How the methyl-loss depth responds to a change in the strip or the film

The question

A porous dielectric whose pore walls carry methyl groups is exposed to the hydrogen atoms of a downstream plasma strip. These radicals diffuse into the pores and remove the methyl down to a depth X. Some recombine on the way, which gives them a decay length L = 300 nm. In which direction, and by how much, does X move if

1. the strip time, or the radical density at the surface, is doubled;
2. the methyl density of the film is doubled;
3. the recombination rate is doubled;
4. the diffusivity is doubled;
5. the pore diameter is halved;
6. a thin skin partly seals the pore mouths?

We derive the law of the front, predict each response from its two limits, and then calculate the responses for a mild and a heavy exposure.

Premises

The film is planar, uniform and thicker than X, and it keeps its dimensions and temperature. The coordinate x runs inward from the surface. All densities are counted per volume of film, and all fluxes per area of film.

The radical density c is held at c₀ at the pore mouths, x = 0. If the gas in the mouths contains n₀ radicals per volume and the porosity is φ, then c₀ = φn₀.

In the damaged zone, 0 < x < X, radicals diffuse with a constant diffusivity D. They recombine on the pore walls by a first-order process that removes kc radicals per volume and time. The decay length is L = √(D/k).

Beyond X the film has its original methyl density N. The reaction at the front is instantaneous, so c = 0 there, and it uses one radical per methyl group. The reaction products take no further part. At t = 0 the depth is zero.

The radical profile is taken as quasi-steady, meaning that ∂c/∂t is dropped from the diffusion equation. We accordingly require c₀ ≪ N, so that the radicals stored in the zone, fewer than c₀X per area, are few compared with the NX consumed at the front.

The law of the front

The profile obeys D d²c/dx² = kc with c(0) = c₀ and c(X) = 0. With the reduced depth u = X/L, the solution is

c(x) = c₀ sinh[(X − x)/L] / sinh u.

The flux −D dc/dx is (Dc₀/L) cosh u / sinh u at the mouth and

J = Dc₀ / (L sinh u)   (1)

at the front. Of the radicals entering at a given moment, the fraction 1/cosh u therefore reaches the front, and the rest recombine.

Each arriving radical removes one methyl group, so N dX/dt = J. Inserting X = Lu and D/L² = k gives sinh u du = (kc₀/N) dt. Integration from u = 0 yields

cosh(X/L) = 1 + s,  with  s = kc₀t/N.   (2)

We call s the reduced exposure. The depth is X = L arcosh(1 + s), and the fraction of radicals reaching the front is 1/(1 + s).

For a shallow front, s ≪ 1, the expansion s = u²/2 + u⁴/24 + … inverts to

X = √(2Dc₀t/N) × (1 − s/12 + …).   (3)

The leading term is parabolic growth, with X² proportional to t, and it does not contain k.

For a deep front, s ≫ 1, we have cosh u ≈ eᵘ/2 and

X ≈ L ln(2s).   (4)

Growth is now logarithmic: each further decay length takes e times the exposure.

Sensitivities

Define the sensitivity to a parameter p as ∂ln X/∂ln p, the percentage change of X per percent of change in p, with the other parameters among t, c₀, N, D and k held fixed. Differentiating (2) gives

s du/ds = (cosh u − 1)/sinh u = tanh(u/2).

The sensitivity of u to s is thus

g = tanh(u/2)/u.   (5)

Since tanh y is concave and lies between 0 and y for positive y, g falls steadily from 1/2 at small depth toward zero, behaving as 1/u at large depth.

The parameters t, c₀ and N enter through s alone, D enters through L alone, and k enters through both. For small changes,

δX/X = g (δt/t + δc₀/c₀ − δN/N) + (1/2) δD/D − (1/2 − g) δk/k.   (6)

Because 0 < g < 1/2, each coefficient keeps its sign at every depth. In what follows, X₀ is the depth before a change and X′ the depth after it. The symbols L and s keep their values from before the change.

Predictions by reasoning

Change 1: twice the time or twice the mouth density. More radicals arrive, so the front goes deeper. The two changes have the same effect, because (2) contains the product c₀t. A shallow front follows the square root, X′ ≈ √2 X₀. A deep front gains a fixed distance, X′ ≈ X₀ + L ln 2, where L ln 2 = 208 nm. Both estimates are upper bounds at any depth: the first because g < 1/2, the second because ∂X/∂ln t = L tanh(u/2) is less than L.

Change 2: twice the methyl density. Each nanometre of advance costs twice as many radicals, so the front is shallower. At fixed D and k this is equivalent to halving the time. A shallow front goes to X′ ≈ X₀/√2, and a deep one to X′ ≈ X₀ − L ln 2. The number of methyl groups lost per area, NX, nevertheless rises, since its sensitivity to N is 1 − g, which is positive.

Change 3: twice the recombination rate. Fewer radicals survive the trip, so the front is shallower. In (2), s doubles while L shrinks by √2, and (6) shows that the shrinking wins. At a shallow front nearly every radical arrives, so there is little loss to double. Equation (3) gives a fractional change of about −s/12, or X′ ≈ X₀(1 − s/12). At a deep front (4) gives X′ ≈ (X₀ + L ln 2)/√2.

Change 4: twice the diffusivity. At fixed k and c₀ the reduced exposure is unchanged, and L grows by √2. The whole profile is stretched by that factor, so X′ = √2 X₀ at every depth.

Change 5: half the pore diameter. This needs a model of the pores. Take cylinders of diameter d, much narrower than the mean free path in the gas, with diffusely scattering walls. Knudsen diffusion then gives D = vd/(3θ), where v is the mean speed of the radicals and θ is a tortuosity factor.

Let a radical be lost with a small probability γ at each wall collision. A pore gas of density n strikes unit wall area at the rate nv/4, and the wall area per pore volume is 4/d, so k = γv/d. Hold γ, θ, v, N and the porosity fixed, so that c₀ is fixed too.

Halving d then halves D and doubles k. Both changes make the front shallower: L is halved and s is doubled. By (6) the sensitivity to d is 1/2 + (1/2 − g) = 1 − g, which rises from 1/2 toward 1 with depth. A shallow front goes to X′ ≈ X₀/√2, and a deep one to X′ ≈ (X₀ + L ln 2)/2.

Change 6: a sealing skin. Take a skin that neither stores nor consumes radicals and passes the flux h[c₀ − c(0)]. Here h is a constant transfer coefficient and c(0) is the density just beneath the skin. The skin has the same diffusive resistance as a thickness ℓ = D/h of damaged film. Write b = ℓ/L.

The profile still has the form c = C sinh[(X − x)/L]. Equating the flux through the skin to −D dc/dx at x = 0 gives C = c₀/(sinh u + b cosh u). Thus sinh u in (1) is replaced by sinh u + b cosh u. The flux is lower at each position of the front, so the front is shallower. Integrating as before,

cosh u − 1 + b sinh u = s.   (7)

This is a quadratic equation in eᵘ. The root that starts from u = 0 gives

X′ = L ln{[1 + s + √(s² + 2s + b²)] / (1 + b)}.   (8)

For a shallow front, (7) reduces to u²/2 + bu ≈ s. With X₀² ≈ 2sL² from (3), this gives X′ ≈ √(ℓ² + X₀²) − ℓ. The skin removes most of the damage if ℓ is large compared with X₀.

For a deep front, with s large compared with both 1 and b, (8) gives X′ ≈ X₀ − L ln(1 + b). The skin then subtracts a fixed distance, as if the exposure had been divided by 1 + b.

The calculation

Take a model film with an assumed diffusivity D = 9 × 10⁻⁴ cm²/s, an assumed methyl density N = 5 × 10²¹ cm⁻³ and an assumed thickness of 2000 nm. The given decay length then fixes k = D/L² = 1.0 × 10⁶ s⁻¹. For the skin assume h = 50 cm/s, which makes ℓ = 180 nm and b = 0.60. The results below are those of this model.

The mild strip A lasts 30 s at an assumed mouth density of 2 × 10¹² cm⁻³. It has s = 0.012 and X₀ = 46.4 nm. At its end, 98.8 percent of the entering radicals reach the front.

The heavy exposure B lasts 300 s at an assumed mouth density of 2 × 10¹⁴ cm⁻³. It has s = 12 and X₀ = 977 nm. At its end, 7.7 percent reach the front.

The ratio c₀/N is 4.0 × 10⁻⁸ in B and smaller in A, and all the depths below lie within the film, as the premises require.

In each table the estimate comes from the limiting rule given above, shallow for A and deep for B. The calculated depth comes from (2) with the changed parameters, or from (8) for the skin. The response compares the calculated depth with X₀.

Mild strip A

Change | Estimate (nm) | Calculated (nm) | Response (%)
t or c₀ doubled | 65.7 | 65.6 | +41.3
N doubled | 32.8 | 32.8 | -29.3
k doubled | 46.4 | 46.4 | -0.1
D doubled | 65.7 | 65.7 | +41.4
d halved | 32.8 | 32.8 | -29.4
Skin added | 5.9 | 5.9 | -87.3

Heavy exposure B

Change | Estimate (nm) | Calculated (nm) | Response (%)
t or c₀ doubled | 1185 | 1173 | +20.1
N doubled | 769 | 790 | -19.1
k doubled | 838 | 830 | -15.1
D doubled | 1382 | 1382 | +41.4
d halved | 592 | 587 | -39.9
Skin added | 836 | 836 | -14.4

Every sign is as predicted. The estimated depths agree with the calculated ones to within 1 percent for A and 3 percent for B.

What follows for the process

The most effective of these changes depends on the starting depth. In A the skin gives the largest reduction, while doubling the recombination rate changes the depth by less than 1 percent. In B the narrower pores give the largest reduction, and doubling the recombination rate does more than the skin.

The curves for the skin and for the narrower pores cross near X₀ = 400 nm: the skin gives the largest reduction at smaller depths, and the narrower pores at larger ones. The plot shows the responses to the four changes that reduce X, calculated from (2) and (8) against the starting depth for L = 300 nm and b = 0.60, with A and B marked. As the front deepens, the skin and the doubled methyl density lose effect in percentage terms, while the narrower pores and the doubled recombination rate gain.

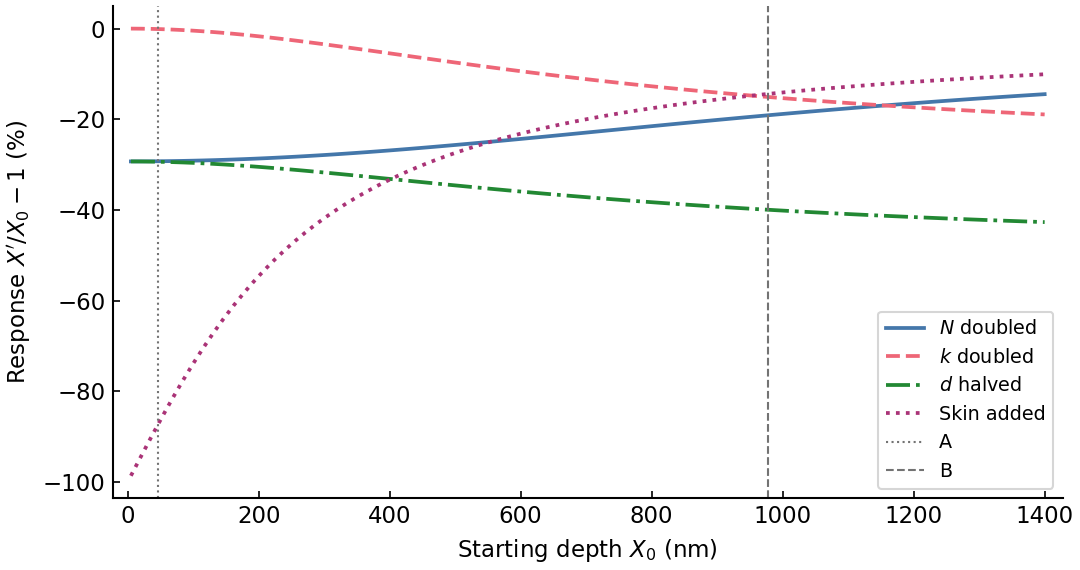

Equation (6) shows where recombination overtakes time as a control. The sensitivities to t and k are 0.499 and -0.001 in A, and 0.284 and -0.216 in B. Their magnitudes are equal at g = 1/4, which by (5) occurs at u = 3.83, or X = 1149 nm. At smaller depths, a small percentage cut in time reduces X more than the same percentage rise in k.

To halve the depth by shortening the strip, (2) requires the time to be multiplied by

[cosh(u/2) − 1]/(cosh u − 1) = 1/[4 cosh²(u/4)],

where u is the original reduced depth. This factor is 0.250 in A and 0.137 in B. The deeper the front, the larger the share of the time that must be given up.

Finally, let the time be tied to the clearing of a resist. Assume that the resist is removed at a rate proportional to c₀ᵐ, with a constant exponent m, and that the strip stops when it clears. Then t is proportional to 1/c₀ᵐ, and by (6) the net sensitivity of X to c₀ is (1 − m)g. A higher radical density with a correspondingly shorter strip deepens the damage if m < 1, leaves it unchanged if m = 1, and reduces it if m > 1.